**Scalar–pseudoscalar coupling and the ratio W_d/W_s**

**Result**

Two interactions that violate parity P and time reversal T shift the levels of an open-shell molecule with one heavy nucleus: the electric dipole moment d_e of the electron, and the scalar–pseudoscalar coupling C_S between electrons and nucleons. Let Ω ≠ 0 be the projection of the electronic angular momentum on the molecular axis, and write the shift as

δE = Ω (W_d d_e + W_s C_S).

Let Z, A and R be the charge number, mass number and radius of the heavy nucleus, and set

γ = √(1 − Z²α²),
K = [4/Γ(2γ+1)²] (2ZR/a₀)^(2γ−2).

Under premises 1 to 5 below, at fixed valence amplitudes,

W_s ∝ A Z² α γ K,
W_d ∝ Z³ α² / [γ(4γ² − 1)].

The valence amplitudes are common to both coefficients and cancel in the quotient:

W_s/W_d = k = − e G_F A γ²(4γ² − 1) K / (8√2 π α² Z ħc a₀).  (R)

The ratio W_d/W_s = 1/k thus contains Z, A and R but no molecular quantity. Two molecules with the same heavy nucleus measure the same combination d_e + k C_S. Two molecules with different values of k determine d_e and C_S separately.

**Conventions**

SI units are used. The elementary charge e is positive and the electron has charge −e. The Bohr radius is a₀ = ħ/(mcα), and e²/(4πε₀) = αħc. In 2×2 blocks,

γ0 = β = [[1, 0], [0, −1]], γ5 = [[0, 1], [1, 0]], Σ = [[σ, 0], [0, σ]], α = γ5Σ.

The bold-type role of the Dirac matrices α is clear from their product with the momentum, α·p; elsewhere α is the fine-structure constant. The opposite sign of γ5 in the coupling below reverses the signs of W_s and k. The dipole operator of the electron is d_e σ in the nonrelativistic limit.

**Premises**

1. The unperturbed electrons obey the Dirac–Coulomb Hamiltonian with fixed nuclei. Both P,T-odd interactions are treated to first order:

H_EDM = − d_e Σ_i β_i Σ_i·E_i,
H_s = i (G_F/√2) A C_S Σ_i γ0_i γ5_i ρ(r_i), with ∫ρ d³r = 1.

2. The state is represented by one determinant of closed Kramers pairs and open-shell orbitals. Near the heavy nucleus, the s1/2 and p1/2 parts of the open-shell orbitals are kept.

3. In the region that supplies the matrix elements, the potential energy is −Zαħc/r, and the binding energy and screening are set to zero. The electric field in the dipole matrix element is that of the heavy nucleus.

4. The nucleon density is represented by a shell, ρ = δ(r − R)/(4πR²). The electron functions remain those of a point charge, and the leading power of 2ZR/a₀ is kept in the matrix element of H_s.

5. Zα < √3/2, so that γ > 1/2 and 4γ² − 1 > 0.

**Proof**

**Step 1. The effective dipole operator.**

Split H_EDM for each electron:

−d_e βΣ·E = −d_e Σ·E + d_e(1 − β)Σ·E.

If V is the total Coulomb energy, the force on electron i is −eE_i = −∇_iV, so E_i = ∇_iV/e. The operator Σ_i·∇_i commutes with β_i. It also commutes with α_i·p_i = γ5_i Σ_i·p_i, because γ5 commutes with Σ. It follows that

Σ_i·∇_iV = [Σ_i·∇_i, H₀],

where H₀ is the Dirac–Coulomb Hamiltonian. The expectation value of this commutator in a bound eigenstate of H₀ is zero. The surface term at a point nucleus scales as r^(2γ−1) and vanishes by premise 5. What remains is

H_d = d_e Σ_i (1 − β_i)Σ_i·E_i = 2d_e Σ_i [[0, 0], [0, σ_i·E_i]].

This operator acts on the lower components. The determinant of premise 2 is introduced after this reduction.

**Step 2. Radial equations.**

Write the two central-field functions as

ψ = (1/r) (P Ω_κ ; iQ Ω_(−κ)),

with κ = −1 for s1/2 and κ = +1 for p1/2. The semicolon separates upper and lower components. The spinors Ω_κ are normalised on the sphere, and their phases are fixed by σ_r Ω_κ = −Ω_(−κ), where σ_r = σ·r/r. With

σ·p = −iħ σ_r [∂/∂r − σ·L/(ħr)] and σ·L Ω_κ = −ħ(κ+1)Ω_κ,

one obtains

σ·p (P/r) Ω_κ = iħ (1/r)(P′ + κP/r) Ω_(−κ).

Insert this in the Dirac equation and use premise 3. The energy measured from mc² is zero, so

Q′ − κQ/r = −(Zα/r) P,
P′ + κP/r = (2mc/ħ + Zα/r) Q.

The first equation gives P = −(rQ′ − κQ)/(Zα). Substitution in the second gives

r²Q″ + rQ′ + (2Zr/a₀ − γ²)Q = 0,

because 2mcZα/ħ = 2Z/a₀ and κ² = 1. With x = √(8Zr/a₀), one has r d/dr = (x/2) d/dx, and the equation becomes Bessel's equation of order 2γ. The second solution, of order −2γ, has a density r^(−2γ−2) near the origin. Its norm diverges for γ > 1/2. Therefore

Q_κ = C_κ J_2γ(x),
P_κ = −(C_κ/Zα) [(x/2)J′_2γ(x) − κJ_2γ(x)].

The s and p functions have the same lower radial shape. Their dependence on the valence shell is contained in the real amplitudes C_s and C_p. Set

C_κ = α √(Z/a₀) N_κ.

For Zα → 0 the s function near the origin has P_s → −2√Z N_s r/a₀^(3/2), so its density at the nucleus is Z N_s²/(πa₀³). The dimensionless N_s and N_p are the valence amplitudes held fixed in the stated scaling laws.

**Step 3. Reduction to one-electron matrix elements.**

Near the heavy nucleus, an open-shell orbital φ_j is a sum over m = ±1/2 of a_jm ψ_sm + b_jm ψ_pm. Both one-electron operators are rotation scalars and parity-odd. They therefore connect s1/2 and p1/2 with equal m, and the matrix element is the same for both values of m. Call these real numbers h_d and h_s. Then

⟨H_d⟩ = S h_d, ⟨H_s⟩ = S h_s,
S = Σ_jm 2 Re(a_jm* b_jm).

A closed Kramers pair contributes zero: both operators are odd under time reversal, so the two members of the pair give opposite expectation values. Consequently, for S ≠ 0,

W_d = S h_d/(Ω d_e), W_s = S h_s/(Ω C_S),
W_s/W_d = (h_s/C_S)/(h_d/d_e).

The factors S and Ω contain the bonding and the chosen electronic state. Both cancel.

**Step 4. The scalar–pseudoscalar matrix element.**

The matrix iγ0γ5 is [[0, i], [−i, 0]]. For equal m, its angular integral between the two functions gives

∫ r² ψ_s† iγ0γ5 ψ_p dΩ_r = −(P_sQ_p + Q_sP_p),

where dΩ_r is the element of solid angle. The first term is i·i P_sQ_p, and the second is −i·(−i)·Q_sP_p = −Q_sP_p. The shell density of premise 4 then gives

h_s = −(G_F A C_S/√2) [P_sQ_p + Q_sP_p]_R /(4πR²).

From step 2, the terms with κ = ±1 cancel in the sum of products:

P_sQ_p + Q_sP_p = −(C_sC_p/Zα) x J_2γ(x) J′_2γ(x).

For small x, J_2γ(x) → (x/2)^(2γ)/Γ(2γ+1) and xJ′_2γ → 2γJ_2γ. Since (x/2)² = 2Zr/a₀, the leading value at R is

P_sQ_p + Q_sP_p → −(2γC_sC_p/Zα) (2ZR/a₀)^(2γ)/Γ(2γ+1)².

Factor (2Z/a₀)² out of the power, cancel R², and use the definition of K:

h_s = G_F A C_S γ Z K C_sC_p/(2√2 π α a₀²)
= G_F C_S A Z² α γ K N_sN_p/(2√2 π a₀³).

This is the stated scaling of W_s. In the limit γ → 1 at fixed R, Γ(3) = 2 and K → 1.

**Step 5. The dipole matrix element.**

The field of the nucleus is radial, E = Ze/(4πε₀r²). The lower components are iQ_sΩ_(+1)/r and iQ_pΩ_(−1)/r. Their constant phases give (−i)(i) = 1, and the angular matrix element of σ_r is −1. Thus

h_d = −2d_e [Ze/(4πε₀)] C_sC_p ∫₀^∞ J_2γ² dr/r².

From r = a₀x²/(8Z) follows dr/r² = (16Z/a₀) dx/x³. The required integral is M = ∫₀^∞ J_ν² x^(−3) dx with ν = 2γ > 1.

**Step 6. Evaluation of M.**

Let θ = x d/dx and w = J_ν². Bessel's equation is θ²J_ν = (ν² − x²)J_ν. Differentiate w three times:

θw = 2J_νθJ_ν,
θ²w = 2(θJ_ν)² + 2(ν² − x²)w,
θ³w = 4(ν² − x²)θw − 4x²w.

Multiply the last line by x^(−3) and integrate from 0 to ∞. Each integration by parts replaces θ by 2 when the weight is x^(−3). The boundary terms vanish at zero because ν > 1, and at infinity because w decreases as 1/x. The term with x²θw becomes the integral of dw/dx, which is zero. Hence

8M = 8ν²M − 4M₀, M₀ = ∫₀^∞ J_ν² dx/x,
M = M₀/[2(ν² − 1)].

For M₀, take two orders μ and ν. Multiply each Bessel equation by the other function, subtract and integrate with weight 1/x:

(μ² − ν²) ∫₀^∞ J_μJ_ν dx/x = [J_νθJ_μ − J_μθJ_ν]₀^∞.

The lower limit gives zero for positive orders. At large x, J_ν → √(2/(πx)) cos(x − νπ/2 − π/4), so the upper limit gives (2/π) sin[π(μ − ν)/2]. Division by μ² − ν² and the limit μ → ν give M₀ = 1/(2ν). Therefore

M = 1/[4ν(ν² − 1)] = 1/[8γ(4γ² − 1)].

Insertion in step 5 yields

h_d = −4d_e Z² e C_sC_p/[4πε₀ a₀ γ(4γ² − 1)]
= −4d_e e Z³α² N_sN_p/[4πε₀ a₀² γ(4γ² − 1)].

This is the stated scaling of W_d.

**Step 7. The ratio.**

Divide h_s/C_S by h_d/d_e. The product C_sC_p cancels:

W_s/W_d = −G_F A γ²(4γ² − 1)K · 4πε₀/(8√2 π α Z e a₀).

Replace 4πε₀ by e²/(αħc). The result is equation (R), which completes the proof.

**Separation of d_e and C_S**

Divide the shift of molecule n by ΩW_d and call the reduced reading y_n:

y₁ = d_e + k₁C_S,
y₂ = d_e + k₂C_S.

The determinant of this linear system is k₂ − k₁. If it is nonzero,

C_S = (y₁ − y₂)/(k₁ − k₂),
d_e = (k₁y₂ − k₂y₁)/(k₁ − k₂).

If the two readings have independent standard uncertainties of equal size u, and the k values are held fixed, the linear solution gives

u(C_S) = √2 u/|k₁ − k₂|,
u(d_e) = u √(k₁² + k₂²)/|k₁ − k₂|.

A small difference between the two k values thus enlarges both uncertainties. For two molecules with the same heavy isotope, k₁ = k₂ and the determinant is zero. Their readings test mutual consistency but do not separate the two couplings.

**Numerical illustration: PbO and PbF**

Take model states of PbO and PbF with Ω ≠ 0 and S ≠ 0, both with the lead isotope Z = 82, A = 208. The nuclear radius is R = r₀A^(1/3) with an assumed r₀ = 1.2 fm. The Fermi constant is given as G_F/(ħc)³ = 1.1663787 × 10⁻²³ eV⁻².

For lead, γ = 0.8012, R = 7.11 fm and K = 8.89. Equation (R) gives

k(Pb) = −1.03 × 10⁻²⁰ e cm,
W_d/W_s = −9.72 × 10¹⁹ (e cm)⁻¹.

These values hold for both PbO and PbF in the model, so this pair leaves one combination of d_e and C_S undetermined.

The formulas of the proof also measure two of the premises for lead. Keeping the complete product xJ_2γJ′_2γ at R in place of its leading power lowers |W_s| by 2.7 percent. In the point-charge integral M, the region r < R supplies 10 percent, and the region r > 2a₀/Z supplies 1.1 percent.

To separate the couplings, add a model molecule whose heavy nucleus is hafnium with Z = 72 and A = 180, and use the same r₀. Its value is k(Hf) = −8.56 × 10⁻²¹ e cm, and k(Hf)/k(Pb) = 0.832.

The magnitude of k rises steadily with Z and moves away from the constant limit γ = K = 1, so a partner lighter than hafnium would differ more from lead. The plot shows |k| from equation (R) against Z, with A/Z held at the lead value 2.54 and r₀ at 1.2 fm; vertical lines mark the charge numbers of hafnium and lead.

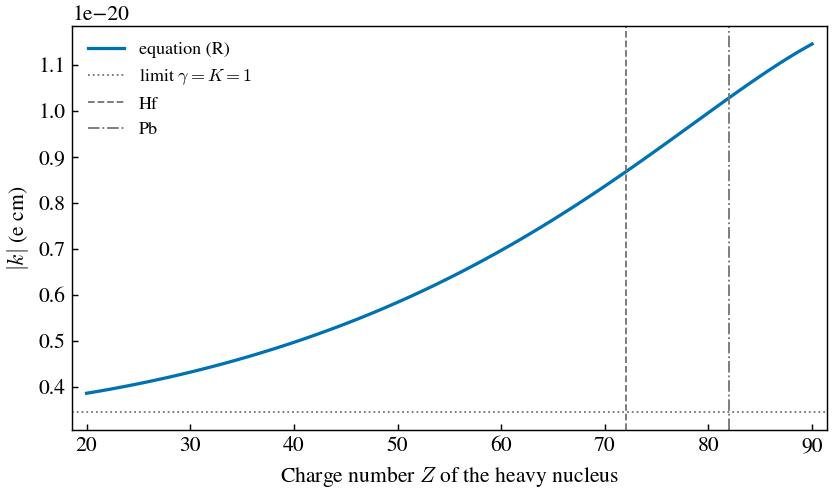

Suppose the made-up reduced readings are 3 × 10⁻²⁹ e cm for PbF and 2.8 × 10⁻²⁹ e cm for the hafnium molecule, each with standard uncertainty 10⁻³⁰ e cm. The solution is

C_S = −1.16 × 10⁻⁹, with u(C_S) = 8.2 × 10⁻¹⁰,
d_e = 1.81 × 10⁻²⁹ e cm, with u(d_e) = 7.7 × 10⁻³⁰ e cm.

The uncertainty of d_e is 7.7 times that of one reduced reading. A reading from PbO in place of the hafnium molecule would make the denominator k₁ − k₂ zero.